Marginal wavelength of cellular breakdown

A planar front that advances into a binary melt piles up the solute rejected by the solid. Cellular breakdown is the growth of a corrugation of this front. The marginal wavelength is the short-wave end of the range of growing corrugations; at it the amplitude neither rises nor falls. It follows from linearising the solute and temperature conditions about the steady planar state.

1. Premises and conventions

The frame moves with the mean front at constant speed V > 0. The z axis points into the melt and x runs along the front. The front lies at z = ζ(x,t), with solid below and melt above. C(x,z,t) is the atom fraction of solute in the melt. The subscript i marks values at the front.

A1. Solid and melt have the same atomic density, and the melt does not flow. Solute diffuses in the melt with a constant coefficient D and does not diffuse in the solid. Far ahead of the front C = C₀.

A2. The solid forms with composition kC_i. The partition coefficient k is a constant with 0 < k < 1. It is the value belonging to the mean speed V, so it includes any solute trapping at that speed.

A3. A flat front in contact with melt of composition C_i has the temperature T_m + mC_i. Here T_m is the melting point of the pure solvent and m < 0 is a constant liquidus slope, written m = −|m|. There is no kinetic undercooling.

A4. The interface free energy per area γ is isotropic and constant. The latent heat per volume L_v and the entropy of fusion per volume L_v/T_m are constants. The shifts of the front temperature by solute and by curvature add.

A5. The temperature field is imposed: T = T₀ + Gz in the moving frame, with the same gradient G > 0 in both phases. A displacement of the front does not alter this field; the release of latent heat is left out of the heat balance.

A6. The corrugation is small compared with its wavelength and with D/V. Terms of second order in its amplitude are dropped.

Section 10 relaxes the constancy of k and m and admits a kinetic undercooling.

2. Governing equations

Curvature. Count the curvature κ as positive where the solid bulges into the melt. Advancing a piece of front of area A by a small normal distance s freezes a volume As and adds an area κAs. For the pure solvent at temperature T, freezing lowers the free energy by AsL_v(T_m − T)/T_m, and the new area raises it by γκAs. The two balance at T = T_m − Γκ, with the Gibbs–Thomson coefficient

Γ = γT_m/L_v.   (1)

Γ has the dimension of temperature times length. Adding the solute shift of A3 gives the front temperature

T_i = T_m − |m|C_i − Γκ.   (2)

Diffusion. In the moving frame the melt streams towards the front with velocity −V along z. Fick's law and solute conservation give

∂C/∂t = D(∂²C/∂x² + ∂²C/∂z²) + V ∂C/∂z   for z > ζ.   (3)

Solute balance. Let n be the unit normal pointing into the melt and v_n the normal speed of the front relative to the material. The front takes in melt of composition C_i and leaves solid of composition kC_i. The difference must diffuse into the melt, since by A1 the solid carries no diffusive flux:

(1 − k)C_i v_n = −D n·∇C   at z = ζ.   (4)

Geometry. With N = √[1 + (∂ζ/∂x)²],

n = (−∂ζ/∂x, 1)/N,   v_n = (V + ∂ζ/∂t)/N,   κ = −(∂²ζ/∂x²)/N³.   (5)

At a crest ∂²ζ/∂x² < 0, so κ > 0, as the sign convention requires.

3. The steady planar state

Put ζ = 0 and let C = C_p(z) be independent of time. Equation (3) becomes DC_p″ + VC_p′ = 0. The solution that tends to C₀ far ahead is C₀ + B exp(−z/ℓ), with the diffusion length

ℓ = D/V.

Condition (4) reads (1 − k)(C₀ + B)V = DB/ℓ = VB. Hence B = C₀(1 − k)/k, and

C_p(z) = C₀ + [C₀(1 − k)/k] exp(−z/ℓ).   (6)

The melt at the front has composition C₀/k, and the solid forms with composition C₀. Define G_c as the magnitude of the concentration gradient at the front:

G_c = VC₀(1 − k)/(kD),   C_p′(0) = −G_c,   C_p″(0) = G_c/ℓ.   (7)

By (2) the planar front sits at the temperature T₀ = T_m − |m|C₀/k, which fixes the origin of z in A5.

The liquidus temperature of the melt ahead is T_m − |m|C_p(z). It equals T₀ at the front and rises there with slope |m|G_c, while the actual temperature rises with slope G. For |m|G_c > G the melt just ahead of the front therefore lies below its liquidus: it is constitutionally supercooled.

4. Linearisation

The linearised equations have coefficients independent of x and t, so each Fourier component along the front evolves by itself. By isotropy, x may be taken along its wave vector. For wave number q > 0, wavelength λ = 2π/q and growth rate σ, write

ζ = δE,   C = C_p(z) + cE exp(−bz),   E = exp(σt) cos qx.   (8)

The amplitudes δ and c are of first order. The rate σ may be complex, the real part of (8) being understood. The disturbance has to vanish far ahead, so Re b > 0.

Insert (8) in (3). The planar part cancels, and the rest gives

σ = Db² − Vb − Dq².   (9)

The front conditions hold at z = ζ and not at z = 0. Expand C_p and C_p′ about z = 0 with (7), and evaluate the first-order term of C at z = 0:

C_i = C₀/k + (c − G_cδ)E,
(∂C/∂z)_i = −G_c + (G_cδ/ℓ − bc)E.   (10)

In (5), N differs from 1 at second order. The product (∂ζ/∂x)(∂C/∂x) in n·∇C is of second order too. To first order, then,

n·∇C = (∂C/∂z)_i,   v_n = V + σδE,   κ = q²δE.

Solute balance. At order zero (4) is (1 − k)VC₀/k = DG_c, which holds by (7). At first order, with D/ℓ = V,

(1 − k)[(C₀/k)σδ + V(c − G_cδ)] = Dbc − VG_cδ.   (11)

Temperature. By A5 the displaced front has T_i = T₀ + GδE. At order zero (2) repeats the value of T₀. At first order

Gδ = −|m|(c − G_cδ) − Γq²δ.   (12)

Equations (9), (11) and (12) determine b, σ and the ratio c/δ.

5. The dispersion relation

Measure lengths in ℓ and times in D/V². Define

Q = qℓ,   S = σD/V²,   u = bℓ − 1,
g = G/(|m|G_c),   a = Γ/(|m|G_cℓ²),
h = (G + Γq²)/(|m|G_c) = g + aQ².   (13)

The numbers g, a and h are positive. The decay condition Re b > 0 becomes Re u > −1.

Multiply (9) by ℓ²/D. This gives S = (1 + u)² − (1 + u) − Q², or

u² + u = Q² + S.   (14)

Divide (11) by V and use (1 − k)C₀/k = G_cℓ, σℓ/V = S and Db/V = 1 + u:

SG_cδ + (1 − k)(c − G_cδ) = (1 + u)c − G_cδ.

Collect the terms in δ on the left and those in c on the right:

(S + k)G_cδ = (u + k)c.   (15)

Divide (12) by |m| and solve for c:

c = (1 − h)G_cδ.   (16)

If δ = 0, then c = 0 and there is no disturbance. For δ ≠ 0, inserting (16) in (15) gives S + k = (u + k)(1 − h), that is,

S = u(1 − h) − kh.   (17)

Equations (14) and (17) together are the dispersion relation. Eliminating S leaves a quadratic for u:

f(u) = u² + hu + kh − Q² = 0.   (18)

6. Which waves grow

Call a wave number growing if it has a mode with Re σ > 0, neutral if it has a mode with σ = 0, and damped if it has no mode with Re σ ≥ 0.

Step 1: a mode with Re S ≥ 0 has Re u > 0. Write u = u_r + iu_j with u_r and u_j real. The real part of (14) is

u_r(u_r + 1) = Q² + Re S + u_j² > 0.

So u_r > 0 or u_r < −1, and the decay condition excludes the second case. The two roots of (14) add up to −1, so one of them decays and the other does not. The single exponential in (8) is thus the general decaying solution for such a mode.

Step 2: such a mode does not oscillate. The quadratic (18) has real coefficients and its roots add up to −h. Non-real roots would have u_r = −h/2 < 0, against step 1. Hence u is real and positive, and by (17) S is real. The boundary between growth and damping lies at S = 0.

Step 3: there is at most one such mode. For u ≥ 0 the function f increases without bound, because f′ = 2u + h > 0. It has a positive root if and only if f(0) < 0, that is, Q² > kh. The root is

u = −h/2 + √(Q² − kh + h²/4).   (19)

Equations (17) and (19) give the rate of this mode explicitly.

Step 4: the sign of S. Let u₀ be the positive solution of (14) at S = 0, and define a factor ξ between 0 and 1:

u₀ = √(Q² + 1/4) − 1/2,   ξ = u₀/(u₀ + k).   (20)

Since u² + u increases for u > 0, equation (14) shows that S has the sign of u − u₀. Since f increases, its root lies above u₀ if f(u₀) < 0, at u₀ if f(u₀) = 0, and there is no root at or above u₀ if f(u₀) > 0. With u₀² − Q² = −u₀,

f(u₀) = h(u₀ + k) − u₀ = (u₀ + k)(h − ξ).   (21)

The sign of ξ − h therefore decides. In dimensional form:

|m|G_c ξ > G + Γq²:   growing,
|m|G_c ξ = G + Γq²:   neutral,
|m|G_c ξ < G + Γq²:   damped.   (22)

Each term in the neutral condition is a temperature shift per unit height of a crest. At S = 0, (15) gives c = (1 − ξ)G_cδ. By (10) the melt at a crest is then leaner by ξG_cδ, which raises its liquidus by |m|G_cξδ. Against this, the crest stands in surroundings hotter by Gδ, and curvature lowers its melting point by Γq²δ.

Step 5: the growing waves form one band. Insert h = g + au₀(u₀ + 1) in (21):

f(u₀) = au₀³ + a(1 + k)u₀² − (1 − g − ak)u₀ + gk.   (23)

This cubic is positive at u₀ = 0, positive at large u₀, and convex for u₀ > 0. It is therefore negative on one interval or nowhere. As u₀ increases with Q, the growing waves, if there are any, fill a single band Q_l < Q < Q_m. Its upper edge defines the marginal wavelength λ_m = 2πℓ/Q_m. If g + ak ≥ 1, no coefficient of (23) is negative and every wave is damped. Breakdown thus requires g < 1, the constitutional supercooling of section 3. From here on g < 1.

7. The short-wave limit

From (20), u₀ > Q − 1/2. For Q > 1/2 it follows that

0 < 1 − ξ = k/(u₀ + k) < k/(Q − 1/2 + k).   (24)

For waves much shorter than the diffusion length, Q = 2πD/(Vλ) ≫ 1, and ξ tends to 1 as 1 − k/Q. The crest then samples the undisturbed concentration gradient, since c = (1 − ξ)G_cδ tends to zero at neutrality.

Put ξ = 1 in (22). The neutral wave number q₀ obeys Γq₀² = |m|G_c − G, so the neutral wavelength is

λ₀ = 2π √[Γ/(|m|G_c − G)],   (25)

with G_c = VC₀(1 − k)/(kD) and Γ = γT_m/L_v.

In the same limit the left side of (22) minus the right side is Γ(q₀² − q²). It is positive for λ > λ₀ and negative for λ < λ₀. With the full factor ξ the difference is Γ(q₀² − q²) − |m|G_c(1 − ξ). A wave with λ > λ₀ therefore grows if |m|G_c(1 − ξ) < Γ(q₀² − q²), and waves with λ < λ₀ are damped by capillarity.

To display the scales, introduce the temperature interval ΔT₀ = |m|G_cℓ = |m|C₀(1 − k)/k and the capillary length d₀ = Γ/ΔT₀. Then a = d₀/ℓ, and (25) becomes

λ₀ = 2π √[d₀ℓ/(1 − g)],   Q₀ = q₀ℓ = √[(1 − g)/a].   (26)

For g ≪ 1, λ₀/2π is the geometric mean of the capillary and diffusion lengths. At fixed k and m it then varies as 1/√(VC₀). The neutral wave lies in the short-wave range, Q₀ ≫ 1, when (1 − g)ℓ ≫ d₀.

8. Error of the short-wave formula

The term dropped in (25) is |m|G_c(1 − ξ). It has to be compared with the difference |m|G_c − G that was kept. Their ratio is

η(Q) = (1 − ξ)/(1 − g) = k/[(1 − g)(u₀ + k)].

This is positive and decreases as Q increases. Using aQ² = (1 − g)Q²/Q₀², with no approximation,

ξ − h = (1 − g)[1 − Q²/Q₀² − η(Q)].   (27)

For Q ≥ Q₀ the bracket is negative. Every wave with λ ≤ λ₀ is therefore damped, whatever the size of Q₀. At Q = Q₀ itself h = 1, and the mode (19) has S = −k by (17).

Now write η₀ = η(Q₀) and η₁ = η(Q₀/√2), and suppose η₁ < 1/2. At Q = Q₀/√2 the bracket in (27) equals 1/2 − η₁ > 0. So the band of growing waves exists, and its upper edge lies between Q₀/√2 and Q₀. At that edge the bracket vanishes, which gives λ_m = λ₀/√[1 − η(Q_m)]. Because η decreases, η₀ < η(Q_m) < η₁, and

λ₀/√(1 − η₀) < λ_m < λ₀/√(1 − η₁).   (28)

When Q₀ ≫ 1 and η₁ ≪ 1, Q_m is close to Q₀ and η(Q_m) ≈ k/[(1 − g)Q₀]. Expanding the square root gives the leading correction

λ_m/λ₀ − 1 ≈ k/[2(1 − g)Q₀].   (29)

The range of (25) is thus set by A1–A6 together with Q₀ ≫ 1 and (1 − g)Q₀ ≫ k. The last condition is a separate one when G is close to |m|G_c. The bounds (28) need no large Q₀: a small k makes η₁ small at moderate Q₀ as well.

9. Growth rate of short waves

For Q ≫ 1 at bounded h, (19) expands as u = Q − h/2 + O(1/Q). Then (17) gives

S = Q(1 − h) − h[k + (1 − h)/2] + O(1/Q).   (30)

Keep the term proportional to Q and restore units with σ = SV²/D and Q = qD/V:

σ ≈ Vq(|m|G_c − G − Γq²)/(|m|G_c) = V(1 − g)q(1 − q²/q₀²).   (31)

This rate changes sign at q₀, in agreement with (25). Its derivative with respect to q is proportional to 1 − 3q²/q₀². In the short-wave limit the fastest wave therefore has q = q₀/√3, or wavelength √3 λ₀.

10. Speed-dependent trapping

Let the partition coefficient and the liquidus slope be smooth functions k(v_n) and m(v_n) of the local speed. Subtract also a kinetic undercooling θ(v_n) from the right side of (2). Write k and |m| for the values at V, and k′, |m|′ and θ′ for the derivatives with respect to speed there.

The planar profile (6) is unchanged, and T₀ is lowered by θ(V). The diffusion equation, and with it (9), is unchanged. The speed departs from V by σδE, so the first-order front conditions each gain one term:

the left side of (11) gains −k′V(C₀/k)σδ;
the right side of (12) gains −(|m|′C₀/k + θ′)σδ.

Both terms vanish at σ = 0, since a stationary corrugation advances everywhere at speed V to first order. The neutral condition in (22), the wavelength (25) and the bounds (28) on the neutral wavelength hence carry over, with k and |m| taken at the speed V. The absence of oscillating modes, the signs in (22) and the rates of section 9 were derived with constant coefficients and keep that premise.

From (7), ∂G_c/∂k = −VC₀/(k²D) < 0. At fixed V, C₀, D, |m|, G and Γ, stronger trapping (larger k) lowers G_c and lengthens λ₀.

11. Numerical illustration

Take a model of a silicon melt with iron as solute, at C₀ = 0.2 atomic percent, freezing at V = 0.3 m/s under A1–A6. The following are assumed round parameters, so the results belong to the model and are not measured properties of iron in silicon:

partition coefficient at this speed, k = 0.01;
diffusion coefficient in the melt, D = 2 × 10⁻⁸ m²/s;
liquidus slope, |m| = 400 K per unit atom fraction;
melting point, T_m = 1700 K;
interface free energy, γ = 0.4 J/m²;
latent heat, L_v = 4 × 10⁹ J/m³;
thermal gradient in both phases, G = 5 × 10⁷ K/m.

Planar state. The diffusion length is ℓ = 66.7 nm. The melt at the front holds C₀/k = 20 atomic percent of solute; by A3 the straight liquidus extends to this composition. Equation (7) gives G_c = 2.97 × 10⁶ m⁻¹, so |m|G_c = 1.19 × 10⁹ K/m and g = 0.0421. Since g < 1, the melt ahead is constitutionally supercooled.

Capillarity. Equation (1) gives Γ = 1.70 × 10⁻⁷ K m. With ΔT₀ = 79.2 K the capillary length is d₀ = 2.15 nm, and a = 0.0322.

Marginal wavelength. Equation (25) gives

λ₀ = 76.80 nm,   Q₀ = 5.45.

The length 1/q₀ is shorter than ℓ by the factor Q₀, but λ₀ itself exceeds ℓ, so the error is taken from (28). Here η₀ = 0.00209 and η₁ = 0.00307, which is below 1/2. The marginal wavelength must then exceed λ₀ by between 0.1048 and 0.1539 percent. Solving the neutral condition in (22) with the full factor ξ gives λ_m = 76.88 nm, an excess of 0.1049 percent. The other root, the long-wave edge of the band, lies at Q_l = 0.0210, a wavelength of 2.00 × 10⁴ nm.

Rates. The full rate below comes from (17) and (19), the short-wave rate from (31).

λ/λ₀ ; λ (nm) ; full σ (s⁻¹) ; short-wave σ (s⁻¹)
3/4 ; 57.6 ; −2.17 × 10⁷ ; −2.44 × 10⁷
1 ; 76.8 ; −45000 ; 0
3/2 ; 115 ; 8.14 × 10⁶ ; 8.71 × 10⁶
2 ; 154 ; 8.36 × 10⁶ ; 8.82 × 10⁶
4 ; 307 ; 5.30 × 10⁶ ; 5.51 × 10⁶

The full rate at λ₀ is −kV²/D, as found in section 8. It passes through zero at λ_m and peaks at a wavelength of 135 nm, against √3 λ₀ = 133 nm from (31). At the peak σ = 8.53 × 10⁶ s⁻¹, so the amplitude grows by a factor e while the front advances 35.2 nm. The model front damps corrugations shorter than 76.9 nm and amplifies those between this wavelength and the long-wave edge of the band.

A steep rise through zero at λ_m separates the damped waves from the growing ones in the plot of σ against λ, drawn for the parameters above with V = 0.3 m/s and k = 0.01. The full rate and the short-wave rate (31) change sign at almost the same wavelength, peak near √3 λ₀ and fall off slowly towards longer waves. The short-wave formula thus locates the margin closely, although it overestimates the peak rate by 6.1 percent.

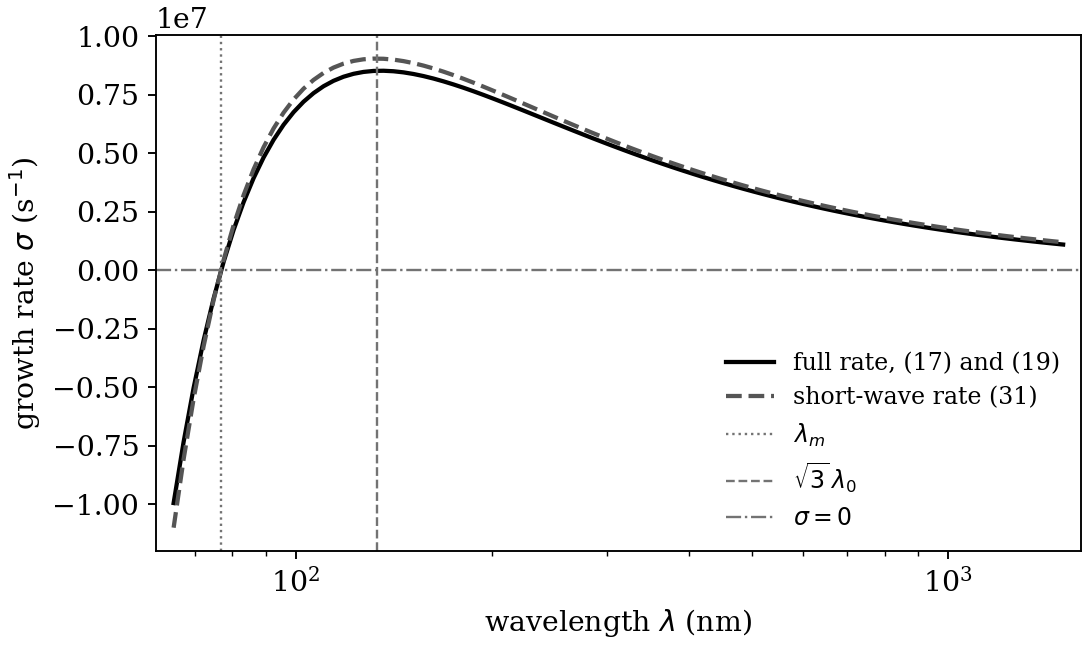

